The Dubinin-Radushkevich method, DR for short, turns an adsorption isotherm into two numbers: the micropore volume $W_0$ and a characteristic energy $E$. It assumes

$$\ln W=\ln W_0-\left(\frac{kT}{E}\right)^2\left[\ln\frac{p_s}{p}\right]^2,$$

where $W$ is the adsorbed volume, $p$ the pressure and $p_s$ the saturation pressure. You plot, choose a pressure range and fit a line. The range is the setting you control.

To test the method, we feed it an isotherm whose answer we know. It is a model, with rough inputs resembling toluene in a microporous film at 298 K: independent sites, each holding one molecule, with energies spread so that $E=0.10$ eV.

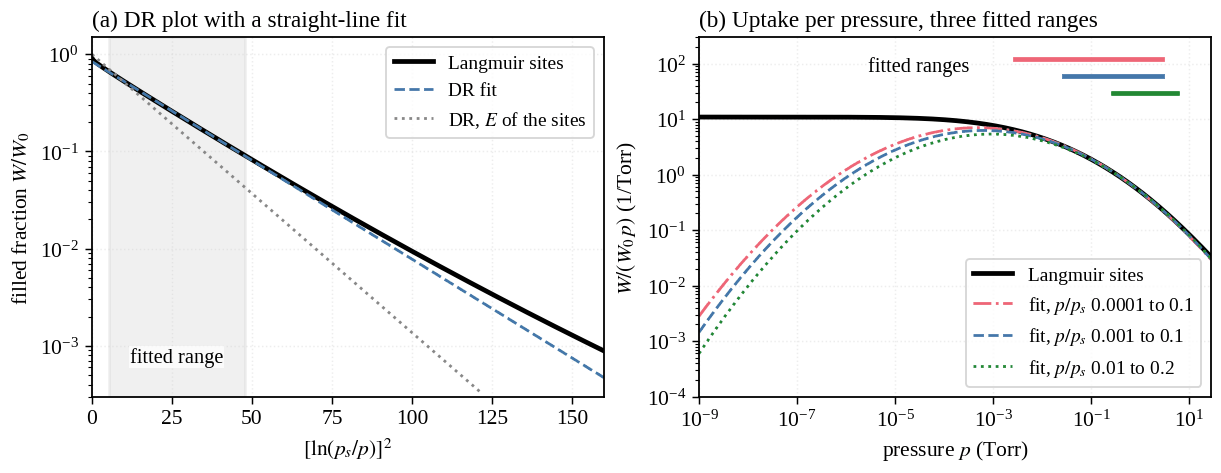

Start in panel (a), with the blue dashed line. Inside the grey band it lies on the black curve, and nobody would reject that fit. Now do what the method does. The line starts near 0.84 on the left axis and passes about 0.008 at 100 on the horizontal axis. The slope is therefore $\ln(0.84/0.008)/100\approx0.0465$ in size. With $kT=0.0257$ eV, $E=kT/\sqrt{0.0465}\approx0.119$ eV. We put in 0.10. The pore volume has come out 16% low as well.

The grey dotted line shows where the shift comes from. It is the isotherm these sites would have if each one filled abruptly at its own pressure. Real one-molecule sites fill gradually. Near saturation some are still partly empty, so black starts below grey. At low pressure, weak sites already hold a little, so black ends up above. Find where the two cross: the fit turns that tilt into a smaller $W_0$ and a larger $E$.

Now change the setting. In panel (b) the bars at the top mark three fitted ranges, and the vertical axis is uptake divided by pressure. Above each bar's lower edge, its fit stays close to black. Follow the curves to the left and they peak, then fall.

What puts the peak there? Write $x=\ln(p_s/p)$ and call the size of the fitted slope $s$. Uptake per pressure then goes as $e^{x-sx^2}$, which is largest at $x=1/(2s)$. Our slope of 0.0465 gives $x\approx10.8$, and with $p_s=28$ Torr that is a pressure of about $6\times10^{-4}$ Torr. Check it against the blue peak, then look up at the blue bar. The peak lies well outside the range that was fitted. It was produced by the formula, with no data point near it.

The range does matter, and panel (a) tells you which way. The black curve gets flatter towards the right, so a range reaching to lower pressure returns a smaller slope and a larger $E$. The effect looks harmless: from the green range to the pink one, $s$ goes from 0.0484 to 0.0456, and $E$ rises by only 3%. But at $10^{-9}$ Torr, $x^2$ is about 579. Multiply it by the slope change of 0.0028 and you get 1.6 in the exponent, a factor of five. The intercept takes back about 5% of that. Compare pink and green at the left edge, and there is your factor.

So can a better range rescue the extrapolation? Going from green to pink gained about 0.7 of a decade. Count the decades that remain between pink and black at that same edge. No small adjustment of the range will close that gap, because every DR curve, whatever its $E$, eventually bends down to zero here.

Black levels off instead. When molecules are rare, each site's occupation is proportional to pressure, and so is the sum: that is Henry's law. Attraction between molecules, left out of this model, could change the curve considerably at higher pressures, but it leaves the height of the plateau alone, since a lone molecule has no neighbour to attract.

That gives you a working rule. Use the DR line to summarize the range you fitted, and quote that range along with $E$. If you need the uptake at trace pressure, measure downwards until uptake per pressure stops changing. Find the place on the black curve where that happens, and see how far it lies from even the longest bar.